\section*{Monogamy of entanglement and the three-tangle}

When three qubits $A$, $B$ and $C$ share a state, the entanglement of $A$ with $B$ limits the entanglement of $A$ with $C$. The Coffman--Kundu--Wootters (CKW) inequality makes this limit quantitative, and the three-tangle is the amount by which a pure state stays below it. Both follow from one symmetric $2\times2$ matrix built from the amplitudes of the state.

\subsection*{1. Premises and conventions}

\textbf{States.} The qubits are distinguishable two-level systems with basis states $|0\rangle$ and $|1\rangle$. Until Section 6 their joint state is pure and normalised,
\begin{equation}
|\psi\rangle=\sum_{i,j,k=0}^{1}a_{ijk}\,|ijk\rangle,\qquad \sum_{i,j,k}|a_{ijk}|^2=1,
\label{eq:state}
\end{equation}
where $i$, $j$, $k$ belong to $A$, $B$, $C$ in that order. A star denotes the complex conjugate, $\mathsf T$ the transpose and $\dagger$ the conjugate transpose. Identity matrices are written $I$.

\textbf{Subsystems.} A part of the system is described by its reduced density matrix, obtained by summing over the indices of the qubits that are left out (the partial trace). For example,
\begin{equation}
(\rho_{AB})_{ij,i'j'}=\sum_k a_{ijk}\,a^*_{i'j'k},\qquad
(\rho_A)_{i,i'}=\sum_{j,k}a_{ijk}\,a^*_{i'jk}.
\label{eq:reduced}
\end{equation}
A one-qubit density matrix has eigenvalues $\mu$ and $1-\mu$ with $0\le\mu\le1$. Its determinant is $\mu(1-\mu)$, so
\begin{equation}
\operatorname{Tr}\rho^2=1-2\det\rho,\qquad 0\le\det\rho\le\tfrac14 .
\label{eq:purity}
\end{equation}

\textbf{Concurrence of a pure pair.} Write a two-qubit state as a column $v=(v_{00},v_{01},v_{10},v_{11})^{\mathsf T}$ and define
\begin{equation}
\epsilon=\begin{pmatrix}0&1\\-1&0\end{pmatrix},\qquad Y=\epsilon\otimes\epsilon ,
\label{eq:Y}
\end{equation}
where $\otimes$ is the Kronecker product. The $4\times4$ matrix $Y$ is real and symmetric. Our measure of entanglement is the concurrence
\begin{equation}
\mathcal C(v)=|v^{\mathsf T}Yv|=2\,|v_{00}v_{11}-v_{01}v_{10}| .
\label{eq:pure}
\end{equation}
This is twice the modulus of the determinant of the $2\times2$ array $v_{ij}$. It vanishes when that array has rank one, which means a product state, and it equals 1 for the singlet $(|01\rangle-|10\rangle)/\sqrt2$.

\textbf{Concurrence of a mixed pair.} A mixed state can be written in many ways as a mixture of normalised pure states $\phi_n$ with probabilities $p_n$. Its concurrence is defined as the smallest average over these decompositions:
\begin{equation}
\mathcal C(\rho)=\min\sum_n p_n\,\mathcal C(\phi_n),\qquad \rho=\sum_n p_n\,\phi_n\phi_n^\dagger .
\label{eq:roof}
\end{equation}
A mixture of product states therefore has zero concurrence. We abbreviate $\mathcal C(\rho_{AB})$ as $\mathcal C_{AB}$, and likewise for the other pairs.

\textbf{Theorems used.} Three standard results for finite-dimensional spaces enter.
\begin{enumerate}
\item Schmidt decomposition: a pure state of two subsystems can be written as $\sum_n\sqrt{\mu_n}\,|e_n\rangle|f_n\rangle$ with two orthonormal sets $e_n$ and $f_n$. The two reduced density matrices thus have the same nonzero eigenvalues $\mu_n$.
\item The Hughston--Jozsa--Wootters theorem: if $\rho=v_0v_0^\dagger+v_1v_1^\dagger$, the decompositions $\rho=\sum_n z_nz_n^\dagger$ into unnormalised vectors are the sets $z_n=\sum_kU_{nk}v_k$, where $U$ has two orthonormal columns and two or more rows. Zero vectors are allowed.
\item Takagi factorisation: a complex symmetric matrix can be written as $Q\Lambda Q^{\mathsf T}$, with $Q$ unitary and $\Lambda$ the diagonal matrix of its singular values.
\end{enumerate}

\subsection*{2. One qubit against the other two}

Split the system into $A$ and the pair $BC$. Since $A$ has two levels, the Schmidt decomposition has at most two terms:
\begin{equation}
|\psi\rangle=\sqrt{\mu}\,|e_0\rangle_A|f_0\rangle_{BC}+\sqrt{1-\mu}\,|e_1\rangle_A|f_1\rangle_{BC}.
\label{eq:schmidt}
\end{equation}
The pair occupies the two-dimensional space spanned by $f_0$ and $f_1$, and so acts as a single effective qubit. Equation~\eqref{eq:pure} then gives the concurrence $2\sqrt{\mu(1-\mu)}$, that is,
\begin{equation}
\mathcal C_{A(BC)}^2=4\det\rho_A .
\label{eq:total}
\end{equation}
By Eq.~\eqref{eq:purity} this number lies between 0 and 1. It is the total against which the two pair concurrences will be compared.

\subsection*{3. The concurrence of a pair}

Sort the amplitudes by the state of $C$ into two four-component columns, $(v_k)_{ij}=a_{ijk}$, and place them side by side in a $4\times2$ matrix $V$. Equation~\eqref{eq:reduced} becomes
\begin{equation}
\rho_{AB}=v_0v_0^\dagger+v_1v_1^\dagger=VV^\dagger .
\label{eq:rank2}
\end{equation}
Now define the $2\times2$ matrix
\begin{equation}
T=V^{\mathsf T}YV,\qquad T_{kl}=v_k^{\mathsf T}Yv_l ,
\label{eq:T}
\end{equation}
which is symmetric because $Y$ is. Call its singular values $\lambda_1\ge\lambda_2\ge0$. Their squares are the eigenvalues of $T^\dagger T$.

To carry out the minimisation in Eq.~\eqref{eq:roof}, absorb each probability into its vector, $z_n=\sqrt{p_n}\,\phi_n$. The expression in Eq.~\eqref{eq:pure} is quadratic in the vector, so $p_n\mathcal C(\phi_n)=|z_n^{\mathsf T}Yz_n|$. By the second theorem, the average concurrence of any decomposition is
\begin{equation}
\bar{\mathcal C}=\sum_n\Big|\sum_{k,l}U_{nk}T_{kl}U_{nl}\Big|=\sum_n\big|(UTU^{\mathsf T})_{nn}\big| .
\label{eq:average}
\end{equation}
Insert the Takagi form $T=Q\Lambda Q^{\mathsf T}$ and set $X=UQ$. Since $Q$ is unitary, $X$ runs over all matrices with two orthonormal columns as $U$ does. Label these columns 1 and 2. The inequality $|x+y|\ge|x|-|y|$, applied to each term, gives
\begin{equation}
\bar{\mathcal C}=\sum_n\big|\lambda_1X_{n1}^2+\lambda_2X_{n2}^2\big|
\ge\lambda_1\sum_n|X_{n1}|^2-\lambda_2\sum_n|X_{n2}|^2=\lambda_1-\lambda_2 .
\label{eq:bound}
\end{equation}
The bound is reached by the choice
\begin{equation}
X=\frac1{\sqrt2}\begin{pmatrix}1&\mathrm i\\1&-\mathrm i\end{pmatrix},
\label{eq:X}
\end{equation}
for which each of the two terms equals $(\lambda_1-\lambda_2)/2$. The minimum is therefore
\begin{equation}
\mathcal C_{AB}=\lambda_1-\lambda_2 .
\label{eq:wootters}
\end{equation}
This is Wootters' formula for a state of rank at most two. It holds for any two-qubit density matrix of the form \eqref{eq:rank2}, whatever system the pair belongs to.

The singular values need not be computed separately. From $\lambda_1^2+\lambda_2^2=\operatorname{Tr}T^\dagger T$ and $\lambda_1\lambda_2=|\det T|$ we obtain
\begin{equation}
\mathcal C_{AB}^2=\operatorname{Tr}T^\dagger T-2\,|\det T| .
\label{eq:square}
\end{equation}

\subsection*{4. The trace and the determinant of $T$}

\textbf{The trace.} Insert Eq.~\eqref{eq:T}, use $V^*V^{\mathsf T}=\rho_{AB}^{\mathsf T}$, and move the last factor $V$ to the front, as the cyclic property of the trace allows:
\begin{equation}
\operatorname{Tr}T^\dagger T=\operatorname{Tr}\big(V^\dagger YV^*V^{\mathsf T}YV\big)=\operatorname{Tr}\big(\rho_{AB}\,Y\rho_{AB}^{\mathsf T}Y\big).
\label{eq:tr1}
\end{equation}
For any $2\times2$ matrix $M$, direct multiplication shows that
\begin{equation}
\epsilon M^{\mathsf T}\epsilon^{\mathsf T}=\begin{pmatrix}M_{11}&-M_{01}\\-M_{10}&M_{00}\end{pmatrix}=(\operatorname{Tr}M)\,I-M .
\label{eq:flip1}
\end{equation}
Applied to both factors of a Kronecker product, this gives
\begin{equation}
Y(M\otimes M')^{\mathsf T}Y=\big[(\operatorname{Tr}M)I-M\big]\otimes\big[(\operatorname{Tr}M')I-M'\big].
\label{eq:flip2}
\end{equation}
Every $4\times4$ matrix is a sum of such products. When we multiply out and sum the terms that make up $\rho_{AB}$, the single traces become partial traces and the double trace becomes $\operatorname{Tr}\rho_{AB}=1$:
\begin{equation}
Y\rho_{AB}^{\mathsf T}Y=I-\rho_A\otimes I-I\otimes\rho_B+\rho_{AB}.
\label{eq:flip3}
\end{equation}
Multiplying by $\rho_{AB}$ and taking the trace yields
\begin{equation}
\operatorname{Tr}T^\dagger T=1-\operatorname{Tr}\rho_A^2-\operatorname{Tr}\rho_B^2+\operatorname{Tr}\rho_{AB}^2 .
\label{eq:tr2}
\end{equation}
The three-qubit state is pure, so the Schmidt decomposition between $AB$ and $C$ gives $\operatorname{Tr}\rho_{AB}^2=\operatorname{Tr}\rho_C^2$. All three purities are now those of single qubits, and Eq.~\eqref{eq:purity} turns them into determinants:
\begin{equation}
\operatorname{Tr}T^\dagger T=2\,(\det\rho_A+\det\rho_B-\det\rho_C).
\label{eq:trace}
\end{equation}

\textbf{The determinant.} Pair each amplitude with the one whose three bits are all flipped:
\begin{equation}
q_0=a_{000}a_{111},\quad q_1=a_{001}a_{110},\quad q_2=a_{010}a_{101},\quad q_3=a_{100}a_{011}.
\label{eq:q}
\end{equation}
Written out, the elements of Eq.~\eqref{eq:T} are
\begin{equation}
\begin{aligned}
T_{00}&=2\,(a_{000}a_{110}-a_{010}a_{100}),\\
T_{11}&=2\,(a_{001}a_{111}-a_{011}a_{101}),\\
T_{01}&=q_0+q_1-q_2-q_3 .
\end{aligned}
\label{eq:elements}
\end{equation}
The product of the diagonal elements is $T_{00}T_{11}=4(q_0q_1+q_2q_3-r)$, where
\begin{equation}
r=a_{000}a_{011}a_{101}a_{110}+a_{111}a_{100}a_{010}a_{001}.
\label{eq:r}
\end{equation}
In $T_{01}^2$ the cross terms $q_0q_1$ and $q_2q_3$ have the coefficient $+2$ and the other four have $-2$. Subtracting $T_{00}T_{11}$ changes the first two to $-2$ as well, so that
\begin{equation}
-\det T=\sum_{n=0}^{3}q_n^2-2\sum_{n<n'}q_nq_{n'}+4r\equiv\operatorname{Det}a .
\label{eq:hyper}
\end{equation}
This quartic polynomial is Cayley's hyperdeterminant of the $2\times2\times2$ array $a_{ijk}$.

Relabelling the qubits permutes the three indices of every amplitude. Such a permutation leaves $q_0$ fixed and permutes $q_1$, $q_2$, $q_3$ among themselves. It also preserves the number of ones in each index string, so it merely reorders the factors in each term of $r$. Hence $\operatorname{Det}a$ is invariant under all permutations of the qubits, and the matrices $T$ of the pairs $AB$, $AC$ and $BC$ have the same determinant.

\subsection*{5. The monogamy relation}

Insert Eqs.~\eqref{eq:trace} and \eqref{eq:hyper} into Eq.~\eqref{eq:square}. Then repeat the step with $B$ and $C$ interchanged, which leaves the hyperdeterminant as it is:
\begin{equation}
\begin{aligned}
\mathcal C_{AB}^2&=2\,(\det\rho_A+\det\rho_B-\det\rho_C)-2\,|\operatorname{Det}a|,\\
\mathcal C_{AC}^2&=2\,(\det\rho_A+\det\rho_C-\det\rho_B)-2\,|\operatorname{Det}a| .
\end{aligned}
\label{eq:pairs}
\end{equation}
In the sum, the determinants of $\rho_B$ and $\rho_C$ cancel. With Eq.~\eqref{eq:total} the result is
\begin{equation}
\boxed{\;\mathcal C_{AB}^2+\mathcal C_{AC}^2+\tau=\mathcal C_{A(BC)}^2=4\det\rho_A,\qquad \tau=4\,|\operatorname{Det}a|\;}
\label{eq:main}
\end{equation}
for every pure state of three qubits. The residual $\tau$ is the three-tangle. Being a modulus, it cannot be negative, and dropping it gives the CKW inequality
\begin{equation}
\mathcal C_{AB}^2+\mathcal C_{AC}^2\le\mathcal C_{A(BC)}^2 .
\label{eq:ckw}
\end{equation}

Four consequences follow.
\begin{enumerate}
\item The right-hand side is at most 1. If $\mathcal C_{AB}=1$, then $\mathcal C_{AC}=0$ and $\tau=0$: a qubit that is maximally entangled with one partner has no entanglement with the other. If the two pair concurrences are equal, neither can exceed $1/\sqrt2$.
\item The three-tangle is permutation invariant. The same residual appears whether $A$, $B$ or $C$ is singled out, so it is a property of the three qubits together.
\item Equation~\eqref{eq:main} gives $0\le\tau\le4\det\rho_A\le1$, and likewise with $\rho_B$ or $\rho_C$. If any one qubit factors out of the state, its density matrix has zero determinant and $\tau=0$.
\item Single-qubit unitary gates leave $\tau$ unchanged. They preserve $\det\rho_A$. They also multiply the determinant in Eq.~\eqref{eq:pure} by a phase and map decompositions onto decompositions, so they preserve both pair concurrences.
\end{enumerate}

\subsection*{6. Mixed states of three qubits}

For a mixed three-qubit state, define $\mathcal C_{A(BC)}$ as in Eq.~\eqref{eq:roof}: it is the smallest average of $2\sqrt{\det\rho_A}$ over all decompositions into pure three-qubit states. Take a decomposition that attains this minimum, with probabilities $p_n$, and mark the quantities of its members by a superscript $(n)$.

The partial trace is linear, so $\rho_{AB}=\sum_np_n\rho_{AB}^{(n)}$. Joining the optimal decompositions of the separate $\rho_{AB}^{(n)}$ produces one possible decomposition of $\rho_{AB}$, whose average cannot lie below the minimum. Thus $\mathcal C_{AB}\le\sum_np_n\mathcal C_{AB}^{(n)}$, and the same holds for $AC$. Now regard the two concurrences of each member as the components of a vector in a plane. The triangle inequality for these vectors, followed by Eq.~\eqref{eq:ckw} for each pure member, gives
\begin{equation}
\begin{aligned}
\sqrt{\mathcal C_{AB}^2+\mathcal C_{AC}^2}
&\le\sum_np_n\sqrt{\big(\mathcal C_{AB}^{(n)}\big)^2+\big(\mathcal C_{AC}^{(n)}\big)^2}\\
&\le\sum_np_n\,\mathcal C_{A(BC)}^{(n)}=\mathcal C_{A(BC)} .
\end{aligned}
\label{eq:mixed}
\end{equation}
Inequality \eqref{eq:ckw} therefore holds for all three-qubit states, pure or mixed. The equalities in Eq.~\eqref{eq:main} rest on the additional premise of a pure state.

\subsection*{7. The GHZ and W states}

For the Greenberger--Horne--Zeilinger (GHZ) state $(|000\rangle+|111\rangle)/\sqrt2$, we have $q_0=1/2$, while $q_1$, $q_2$, $q_3$ and $r$ vanish. Then $\operatorname{Det}a=1/4$ and $\tau=1$. The matrix $T$ has zero diagonal and $T_{01}=1/2$, so its singular values are equal and $\mathcal C_{AB}=0$. By symmetry the other pair concurrences vanish too. The three-tangle makes up the whole of $4\det\rho_A=1$.

Next take $N\ge3$ qubits in a superposition of the states in which a single qubit is 1:
\begin{equation}
|\psi\rangle=c_1|10\ldots0\rangle+c_2|01\ldots0\rangle+\dots+c_N|0\ldots01\rangle .
\label{eq:single}
\end{equation}
Tracing out all qubits but the first two gives a density matrix of the form \eqref{eq:rank2}, with
\begin{equation}
v_0=c_1|10\rangle+c_2|01\rangle,\qquad v_1=\sqrt{1-|c_1|^2-|c_2|^2}\;|00\rangle .
\label{eq:wvectors}
\end{equation}
Here $T_{00}=-2c_1c_2$ and the other elements of $T$ vanish, so Eq.~\eqref{eq:wootters} gives $\mathcal C_{12}=2|c_1c_2|$. The same argument applies to every pair. The density matrix of the first qubit is diagonal, with entries $1-|c_1|^2$ and $|c_1|^2$, and therefore
\begin{equation}
\sum_{n=2}^N\mathcal C_{1n}^2=4|c_1|^2\big(1-|c_1|^2\big)=4\det\rho_1 .
\label{eq:wsum}
\end{equation}
The W state has all $c_n=1/\sqrt N$, so each pair has concurrence $2/N$. For three qubits $\mathcal C_{AB}=\mathcal C_{AC}=2/3$ and $4\det\rho_A=8/9$. The pairs make up the whole total, and $\tau=0$.

\subsection*{8. The exchange-only qubit in a triple dot}

We model a Si/SiGe triple dot as three sites $A$, $B$, $C$ in a row. Each holds one electron in one fixed orbital and valley state, so the site labels distinguish the spins. Spin up is $|0\rangle$ and spin down is $|1\rangle$. The model Hamiltonian consists of the exchange between neighbours,
\begin{equation}
H=J_{AB}\,\mathbf S_A\!\cdot\mathbf S_B+J_{BC}\,\mathbf S_B\!\cdot\mathbf S_C,\qquad
\mathbf S_B\!\cdot\mathbf S_C=\tfrac12P_{BC}-\tfrac14 .
\label{eq:H}
\end{equation}
Spins are in units of $\hbar$ and the $J$ are energies. The second relation is Dirac's exchange identity, in which $P_{BC}$ swaps the spins $B$ and $C$; the same identity holds for $AB$.

The qubit is encoded in the states of total spin $1/2$. Coupling $A$ and $B$ to spin $\ell=0$ or $1$, and then adding $C$, gives four states $|\ell,m\rangle$, where $m=\pm$ is the sign of the total spin projection:
\begin{equation}
\begin{aligned}
|0,+\rangle&=\frac{|010\rangle-|100\rangle}{\sqrt2},&
|1,+\rangle&=\frac{2|001\rangle-|010\rangle-|100\rangle}{\sqrt6},\\
|0,-\rangle&=\frac{|011\rangle-|101\rangle}{\sqrt2},&
|1,-\rangle&=\frac{|011\rangle+|101\rangle-2|110\rangle}{\sqrt6}.
\end{aligned}
\label{eq:basis}
\end{equation}
The label $\ell$ is the logical bit and $m$ is called the gauge label. A pure state in this space is $\sum g_{\ell m}|\ell,m\rangle$, described by a $2\times2$ matrix $g$ with rows $\ell=0,1$ and columns $m=+,-$.

Reading the amplitudes $a_{ijk}$ from Eq.~\eqref{eq:basis} and inserting them into Eq.~\eqref{eq:elements} gives $T_{00}=g_{0+}^2-g_{1+}^2/3$, $T_{11}=g_{0-}^2-g_{1-}^2/3$ and $T_{01}=g_{0+}g_{0-}-g_{1+}g_{1-}/3$. In matrix form, and with $\tau=4|\det T|$,
\begin{equation}
T=g^{\mathsf T}\begin{pmatrix}1&0\\0&-1/3\end{pmatrix}g,\qquad \tau=\tfrac43\,|\det g|^2 .
\label{eq:taug}
\end{equation}
By Eq.~\eqref{eq:pure}, $2|\det g|$ is the concurrence between the logical bit and the gauge label. The three-tangle of the spins is one third of its square and cannot exceed $1/3$. The product of a pure logical state and a pure gauge state has $\det g=0$, so it saturates the CKW inequality.

Applying the swaps to the states \eqref{eq:basis} shows that they leave $m$ unchanged and act on $\ell$ as
\begin{equation}
P_{AB}=\begin{pmatrix}-1&0\\0&1\end{pmatrix},\qquad
P_{BC}=\frac12\begin{pmatrix}1&\sqrt3\\ \sqrt3&-1\end{pmatrix}.
\label{eq:swaps}
\end{equation}
Any sequence of exchange pulses thus multiplies $g$ from the left by a unitary matrix. This preserves $|\det g|$, so within the encoded space exchange conserves the three-tangle.

\subsection*{9. Numerical illustration: one exchange pulse}

Prepare the state $\sqrt{1-w}\,|0,+\rangle+\sqrt w\,|1,-\rangle$, with $0\le w\le1$. For $w=0$ this is the logical zero, a singlet on $A$ and $B$. For $0<w<1$ the logical bit is entangled with the gauge label. Set $J_{AB}=0$ and apply a constant $J_{BC}=J$ for a time $t$. Because $P_{BC}^2=I$, the evolution is, up to an overall phase,
\begin{equation}
g(\theta)=G(\theta)\begin{pmatrix}\sqrt{1-w}&0\\0&\sqrt w\end{pmatrix},\qquad
G(\theta)=I\cos\frac\theta2-\mathrm iP_{BC}\sin\frac\theta2,\qquad \theta=\frac{Jt}{\hbar}.
\label{eq:pulse}
\end{equation}
With the abbreviations $c=\cos(\theta/2)$ and $s=\sin(\theta/2)$, Eq.~\eqref{eq:taug} gives
\begin{equation}
T=e^{-\mathrm i\theta/2}\begin{pmatrix}(1-w)\,c&-\mathrm is\sqrt{w(1-w)/3}\\-\mathrm is\sqrt{w(1-w)/3}&-w\,(c+2\mathrm is)/3\end{pmatrix}.
\label{eq:Tpulse}
\end{equation}
Its determinant is $-w(1-w)/3$, and the squared moduli of its elements add up to
\begin{equation}
\operatorname{Tr}T^\dagger T=(1-w)^2c^2+\tfrac23w(1-w)s^2+\tfrac19w^2(c^2+4s^2).
\label{eq:trpulse}
\end{equation}
Equation~\eqref{eq:square} now gives $\mathcal C_{AB}^2$. To obtain $\mathcal C_{AC}^2$, swap $B$ and $C$. Since $P_{BC}G(\theta)=-\mathrm iG(\theta-\pi)$, the swap amounts to replacing $\theta$ by $\theta-\pi$, which interchanges $c^2$ and $s^2$. Hence
\begin{equation}
\begin{aligned}
\mathcal C_{AB}^2&=\big(1-\tfrac43w\big)^2c^2+\tfrac49w^2s^2,\\
\mathcal C_{AC}^2&=\big(1-\tfrac43w\big)^2s^2+\tfrac49w^2c^2,\\
\tau&=\tfrac43w(1-w).
\end{aligned}
\label{eq:results}
\end{equation}
The total can be found independently. A pulse on $B$ and $C$ does not change $\rho_A$, so we evaluate Eq.~\eqref{eq:reduced} at $t=0$. The diagonal elements are $1/2\mp w/3$ and both off-diagonal elements are $-\sqrt{w(1-w)/3}$, so
\begin{equation}
4\det\rho_A=1-\tfrac43w+\tfrac89w^2 .
\label{eq:budget}
\end{equation}
The three lines of Eq.~\eqref{eq:results} add up to this value at every time, as Eq.~\eqref{eq:main} requires.

Take an assumed exchange frequency $J/h$ of 100 MHz, with $h=2\pi\hbar$, so that $\theta=\pi$ is reached after 5.00 ns. The table lists the results of this model for $w=0$ and for $w=0.2$.

\begin{center}
\begin{tabular}{cc|cc|cccc}
 & & \multicolumn{2}{c|}{$w=0$} & \multicolumn{4}{c}{$w=0.2$}\\
$t$ (ns) & $\theta/\pi$ & $\mathcal C_{AB}^2$ & $\mathcal C_{AC}^2$ & $\mathcal C_{AB}^2$ & $\mathcal C_{AC}^2$ & $\tau$ & sum\\
\hline
0 & 0 & 1.000 & 0 & 0.538 & 0.018 & 0.213 & 0.769\\
1 & 0.20 & 0.905 & 0.095 & 0.488 & 0.067 & 0.213 & 0.769\\
2.5 & 0.50 & 0.500 & 0.500 & 0.278 & 0.278 & 0.213 & 0.769\\
4 & 0.80 & 0.095 & 0.905 & 0.067 & 0.488 & 0.213 & 0.769\\
5 & 1.00 & 0 & 1.000 & 0.018 & 0.538 & 0.213 & 0.769\\
\end{tabular}
\end{center}

For $w=0$ the three-tangle vanishes and the two squared concurrences add up to 1. The pulse transfers the entanglement of $A$ from $B$ to $C$. At 2.5 ns both concurrences equal 0.707, the largest common value that the CKW inequality permits.

For $w=0.2$, Eq.~\eqref{eq:budget} gives the total $\mathcal C_{A(BC)}^2=0.769$. Of this, the pairs hold 0.556, which the pulse redistributes between $AB$ and $AC$. The remaining 0.213 is three-tangle and stays constant throughout the pulse.

Equation~\eqref{eq:main} splits the total $4\det\rho_A$ into the pair sum $\mathcal C_{AB}^2+\mathcal C_{AC}^2$ and the three-tangle for every $w$, and the figure shows these three quantities, none of which depends on the pulse angle $\theta$. At $w=0$ and $w=1$ the pairs hold the whole total, so the CKW inequality is saturated. In between, the logical bit is entangled with the gauge label and the pair sum falls short of the total by $\tau$, which reaches its largest value, $1/3$, at $w=1/2$.

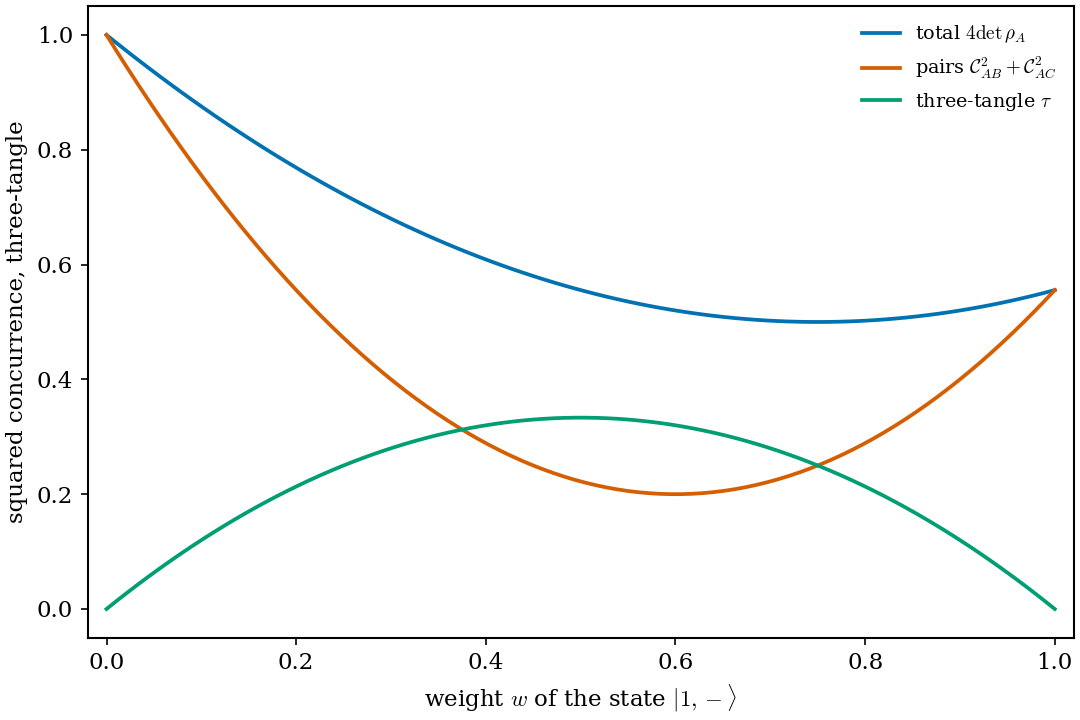

